Diatomic molecules strike an initially clean model surface of $M$ sites. Each needs two neighbouring empty sites, where it may split into two atoms. The atoms never desorb, and they hop fast enough to stay randomly arranged. Let $X$ be the exposure, in reduced units, at which the coverage $\theta$ is reached. Arrivals are random, so $X$ varies from run to run, with standard deviation $\sigma$.

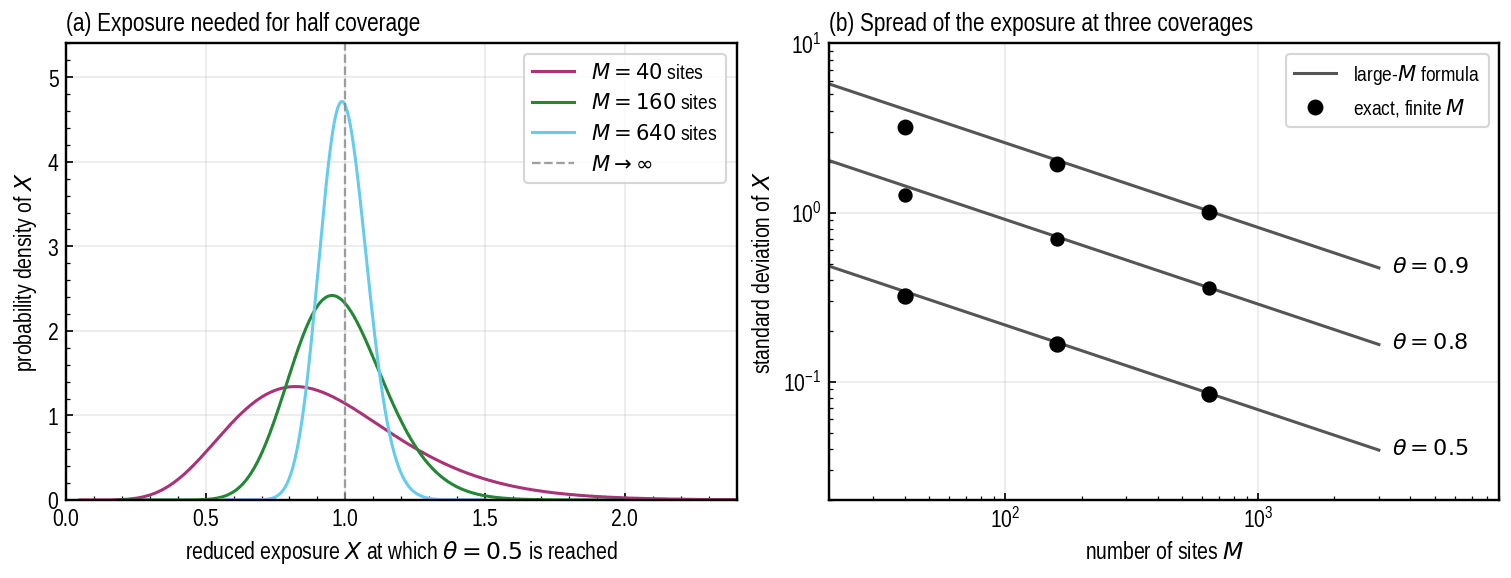

**Exercise.** Use the solid lines in panel (b) to estimate the $M$ for which $\sigma=1$ at $\theta=0.95$. Explain the scaling you find.

**Solution.** Over one decade in $M$, each line falls by a factor of about $3.2\approx\sqrt{10}$, so $\sigma\propto M^{-1/2}$.

From $\theta=0.8$ to $0.9$ the empty fraction $v=1-\theta$ halves. At fixed $M$, $\sigma$ rises by about $2.8\approx2^{3/2}$. Together,

$$\sigma\propto M^{-1/2}v^{-3/2}.$$

The last adsorptions explain this. Empty pairs number $\propto Mv^2$, so each mean wait is $\propto1/(Mv^2)$. About $Mv$ such waits matter, and their independent variances add:

$$\sigma^2\propto Mv\left(\frac{1}{Mv^2}\right)^2=\frac{1}{Mv^3}.$$

Going to $\theta=0.95$ halves $v$ again, so the same $\sigma$ needs $2^3=8$ times as many sites. The $\theta=0.9$ line crosses $\sigma=1$ near $M=670$, hence $M\approx8\times670\approx5\times10^3$.